# Landau-level peaks in tunnelling: Dirac, parabolic and Bernal bilayer electrons

## 1. Premises and conventions

- $e>0$; the field $B>0$ is normal to the layers. Electrons are independent, and Zeeman splitting, disorder and interlayer bias are set to zero.
- Level energies $E$ are measured from the neutrality point. That point lies at $E_D$ relative to the sample Fermi level.
- $V$ is the sample bias. The tip density of states and the tunnelling factor are constant, and $f$ is the Fermi function at the common temperature $T$. With $\varepsilon$ the energy from the sample Fermi level and $\rho$ the sample density of states,

$$I\propto\int\rho(\varepsilon)\,[f(\varepsilon-eV)-f(\varepsilon)]\,d\varepsilon,\qquad \frac{dI}{dV}\propto\int\rho(\varepsilon)\,[-f'(\varepsilon-eV)]\,d\varepsilon .$$

A sharp level therefore gives a peak at $eV=E_D+E_n$.

- The bilayer is a minimal model of one valley: in-plane velocity $v$ and a single interlayer coupling $\gamma_1$ between the stacked sites $B_1$ and $A_2$.

## 2. Dimensional analysis

**Dirac.** The inputs are $\hbar$, $eB$ and $v$. Their one combination with the dimension of energy is $v\sqrt{e\hbar B}$, so $E\propto\sqrt B$.

**Parabolic.** A mass $m$ replaces $v$. The one energy is $\hbar eB/m$, so $E-E_0\propto B$, with $E_0$ the band edge.

**Bilayer.** Four inputs, $\hbar$, $eB$, $v$ and $\gamma_1$, in three mechanical dimensions leave one group:

$$b=\frac{2e\hbar v^2B}{\gamma_1^2}=\frac{B}{B_*},\qquad B_*=\frac{\gamma_1^2}{2e\hbar v^2},\qquad E_n=\gamma_1\,u(n,b).$$

Two further scales follow:

$$\epsilon_B=v\sqrt{2e\hbar B}=\gamma_1\sqrt b,\qquad \hbar\omega_c=\frac{\hbar eB}{m}=\gamma_1 b\quad\text{with}\quad m=\frac{\gamma_1}{2v^2}.$$

The velocity and the coupling enter $u$ through $b\propto v^2/\gamma_1^2$. Weak coupling is thus the strong-field limit, and strong coupling the weak-field limit.

## 3. The two reference ladders

Write the kinetic momentum operator as $\pi=\sqrt{2e\hbar B}\,a$ with $[a,a^\dagger]=1$.

- Dirac: $H=v\begin{pmatrix}0&\pi^\dagger\\ \pi&0\end{pmatrix}$ gives $E_n=\mathrm{sgn}(n)\,v\sqrt{2e\hbar B|n|}$.
- Parabolic: $E_n=E_0+\hbar\omega_c(n+\tfrac12)$, $n\ge0$.

Equate these to $\pm\hbar vk$ and $E_0+\hbar^2k^2/2m$. Both obey the Onsager rule

$$k_n=\sqrt{\frac{2eB(|n|+\gamma)}{\hbar}},\qquad \gamma=0\ \text{(Dirac)},\quad \gamma=\tfrac12\ \text{(parabolic)}.$$

For these two ladders the points $(k_n,E_n)$ from all fields fall on one curve $E(k)$.

## 4. Bilayer levels

Order the sites as $A_1,B_1,A_2,B_2$ and use oscillator states $(\varphi_n,\varphi_{n-1},\varphi_{n-1},\varphi_{n-2})$. For $n\ge2$, in units of $\gamma_1$,

$$H_n=\begin{pmatrix}0&\sqrt{nb}&0&0\\ \sqrt{nb}&0&1&0\\ 0&1&0&\sqrt{(n-1)b}\\ 0&0&\sqrt{(n-1)b}&0\end{pmatrix}.$$

The determinant gives

$$u^4-[1+(2n-1)b]\,u^2+n(n-1)b^2=0 .$$

Define $q=(n-\tfrac12)b$. The lower root is

$$u^2=\tfrac12\left[1+2q-\sqrt{1+4q+b^2}\right].\tag{1}$$

The levels are $\pm\gamma_1u$. Two zero-energy states complete the low-energy ladder: $\varphi_0$ on $A_1$ (labelled $n=0$), and the zero mode of the three-component block $n=1$. Below, $n\ge2$ and $u>0$.

## 5. Weak field, fixed $n$

Expand (1) in $b$:

$$u^2=n(n-1)b^2\,[1-(2n-1)b+O(b^2)].$$

The square root gives

$$E_n=\hbar\omega_c\sqrt{n(n-1)}\,\left[1-q+O(b^2)\right].\tag{2}$$

- Leading scaling: $E\propto B\,v^2/\gamma_1$.
- The fractional correction is $-q=-(n-\tfrac12)B/B_*$. It grows with both field and index.
- Sign to all orders: (1) gives $u^2<q$, and the quartic reads $u^2(1+2q-u^2)=n(n-1)b^2$. The bracket exceeds 1, so the leading law lies above the root of (1).

## 6. Strong field, fixed $n$

Expand (1) in $1/b$:

$$u^2=(n-1)\left[b-1+\frac nb+\dots\right],$$

$$E_n=\epsilon_B\sqrt{n-1}\left[1-\frac1{2b}+\dots\right]=\epsilon_B\sqrt{n-1}-\frac{\gamma_1^2\sqrt{n-1}}{2\epsilon_B}+\dots\tag{3}$$

The leading term is a Dirac ladder with index $n-1$. It is independent of $\gamma_1$; the coupling enters in second order and lowers the level.

## 7. Large index, fixed field

**Zero-field dispersion.** Replace both ladder elements by $\hbar vk/\gamma_1$ and set $q=(\hbar vk/\gamma_1)^2$. The quartic becomes $(u^2-q)^2=u^2$. Its lower positive branch obeys $u_0^2+u_0=q$:

$$u_0(q)=\tfrac12\left[\sqrt{1+4q}-1\right].\tag{4}$$

Equation (1) reduces to (4) when $b^2$ is dropped at fixed $q$. The first correction is

$$u=u_0-\frac{b^2}{8u_0\sqrt{1+4q}}+O(b^4).\tag{5}$$

**Both ends of (4).**

- $q\ll1$: $u_0=q-q^2+\dots$, a parabola with mass $m$.
- $q\gg1$: $u_0=\sqrt q-\tfrac12+\dfrac1{8\sqrt q}+\dots$, a line of slope $\hbar v$ lowered by $\gamma_1/2$.

At fixed $b$ and $n\to\infty$, the $b^2$ term of (5) falls as $1/q$, faster than the term $1/(8\sqrt q)$.

## 8. What the Onsager plot does

By (5), bilayer peaks collapse to leading order when plotted at

$$k_n=\sqrt{\frac{2eB(n-\frac12)}{\hbar}} .$$

In this labelling $\gamma=-\tfrac12$. Relabelling with $n'=n-1$ turns it into $\gamma=+\tfrac12$.

An offset wrong by $\delta$ shifts $k_n^2$ by $2eB\delta/\hbar$. The shift is proportional to $B$, so different fields separate.

**Effective offset.** Equation (1) is equivalent to

$$q=u^2+\sqrt{u^2+b^2/4}.$$

Define $\gamma_n$ by requiring $u^2+u=b(n+\gamma_n)$, so that the peak sits on the zero-field dispersion. Then

$$\gamma_n=-\frac12-\frac{\sqrt{u^2+b^2/4}-u}{b}.\tag{6}$$

- $u\gg b$: $\gamma_n\simeq-\tfrac12-b/(8u)$.
- $b\to0$, fixed $n$: $\gamma_n\to\sqrt{n(n-1)}-n$. This depends on $n$ and tends to $-\tfrac12$ for large $n$.
- $b\to\infty$, fixed $n$: $\gamma_n\simeq-1+\sqrt{(n-1)/b}$. The limit $-1$ equals the Dirac value 0 modulo 1.

## 9. Crossovers

**Parabolic to linear.** On the smooth curve (4) the local exponent is

$$\frac{d\ln u_0}{d\ln q}=\frac{1+u_0}{1+2u_0},$$

which falls from 1 to $\tfrac12$. Take the crossover at the midpoint $\tfrac34$. It lies at

$$E=\frac{\gamma_1}2,\qquad q=\frac34,\qquad n-\frac12=\frac{3B_*}{4B}.$$

**Linear to decoupled layers.** Take the crossover where $4q=b^2$ under the root in (1):

$$n-\frac12=\frac{B}{4B_*}.$$

| Regime | Condition | $E/\gamma_1$ |
|---|---|---|
| I, parabolic | $q\ll1$ | $b\sqrt{n(n-1)}\,(1-q)$ |
| II, linear | $q\gg1$, $b^2\ll4q$ | $\sqrt q-\tfrac12$ |
| III, decoupled | $b\gg4(n-\tfrac12)$ | $\sqrt{(n-1)b}\,(1-1/2b)$ |

At fixed $n$, a rising field passes through I, II and III in turn. The two crossover fields have the ratio $16(n-\tfrac12)^2/3$.

The level energy $E_2/\gamma_1$ is plotted against the reduced field $b$ for fixed $n=2$, together with the leading laws of regimes I and III; vertical lines mark the two crossovers. The root of (1) follows the parabolic law in weak field, bends away below it around the first crossover, and approaches the law of decoupled layers from below in strong field.

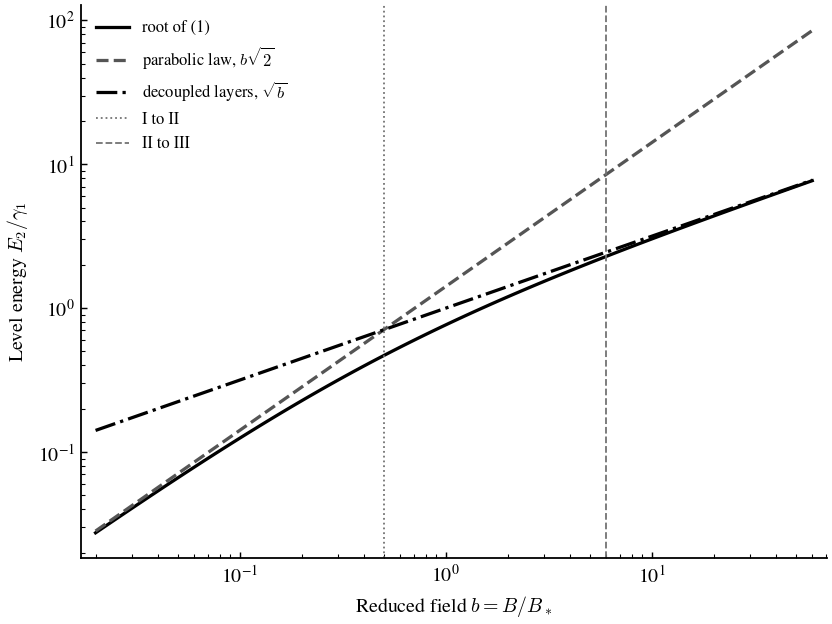

## 10. Thermal width as a further parameter

The kernel $-f'$ is proportional to $\mathrm{sech}^2[(\varepsilon-eV)/2k_BT]$. Its full width at half maximum is

$$w=4\,\mathrm{arcosh}(\sqrt2)\,k_BT .$$

From (4), the smooth level spacing is

$$\frac{dE}{dn}=\frac{\epsilon_B^2}{\gamma_1+2E}.\tag{7}$$

- $E\ll\gamma_1/2$: spacing $\hbar\omega_c(1-2E/\gamma_1)$, the parabolic comb.
- $E\gg\gamma_1/2$: spacing $(\epsilon_B^2/2E)(1-\gamma_1/2E)$, the Dirac crowding.
- At $E=\gamma_1/2$ the spacing is half of $\hbar\omega_c$.

Call neighbouring peaks separated when their spacing exceeds $w$. Equation (7) then gives an upper energy

$$E_{\max}=\frac{\epsilon_B^2}{2w}-\frac{\gamma_1}2 .\tag{8}$$

It is positive when $\hbar\omega_c>w$, that is, for $B>B_w=B_*w/\gamma_1$. For $w\ll\hbar\omega_c$ it tends to the Dirac form $\epsilon_B^2/2w$.

## 11. Numbers for a model bilayer

Assumed parameters: $v=$ 10⁶ m/s and $\gamma_1=$ 0.4 eV. All numbers below belong to this model.

**Scales.** $B_*=$ 122 T and $m=$ 0.0352 $m_e$, with $m_e$ the free-electron mass. At $B=$ 8 T:

- $b=$ 0.0658
- $\hbar\omega_c=$ 26.3 meV
- $\epsilon_B=$ 103 meV

**Levels at this field.** "Root" is $\gamma_1u$ from (1), "leading" is $\hbar\omega_c\sqrt{n(n-1)}$, and "smooth" is $\gamma_1u_0$ from (4).

| $n$ | $k_n$ (nm⁻¹) | root (meV) | leading (meV) | smooth (meV) | $\gamma_n$ |
|---|---|---|---|---|---|
| 2 | 0.191 | 34.1 | 37.2 | 36.2 | −0.593 |
| 3 | 0.247 | 56.4 | 64.5 | 57.5 | −0.558 |
| 5 | 0.331 | 95.0 | 118 | 95.6 | −0.534 |
| 12 | 0.529 | 201 | 302 | 201 | −0.516 |
| 20 | 0.688 | 295 | 513 | 295 | −0.511 |

For $n=2$ the first correction in (2) is −3.68 meV; the full difference between root and leading law is −3.10 meV.

**Crossovers.**

- At 8 T the parabolic-to-linear crossover sits at $n=$ 11.9 and $E=$ 200 meV.
- Regime III would need $n-\tfrac12$ well below 0.0165, so no level with $n\ge2$ is in it at this field.
- For $n=2$ the two crossover fields are 60.8 T and 729 T.

**Collapse test.** The peak $n=5$ at 4 T and the peak $n=2$ at 12 T share the same $k_n$, because $(n-\tfrac12)B$ is equal.

- Energies from (1): 52.1 meV and 49.3 meV.
- Common smooth value: 52.4 meV.
- Splitting from the roots: 2.70 meV; from the $b^2$ term of (5): 2.62 meV.

**Separation of peaks.** At $T=$ 40 K the thermal width is $w=$ 12.2 meV.

- The threshold field is $B_w=$ 3.69 T.
- At 8 T, $E_{\max}=$ 233 meV.
- The spacing between $n=12$ and $n=13$ is 12.9 meV from the roots and 12.9 meV from (7) at their mean energy.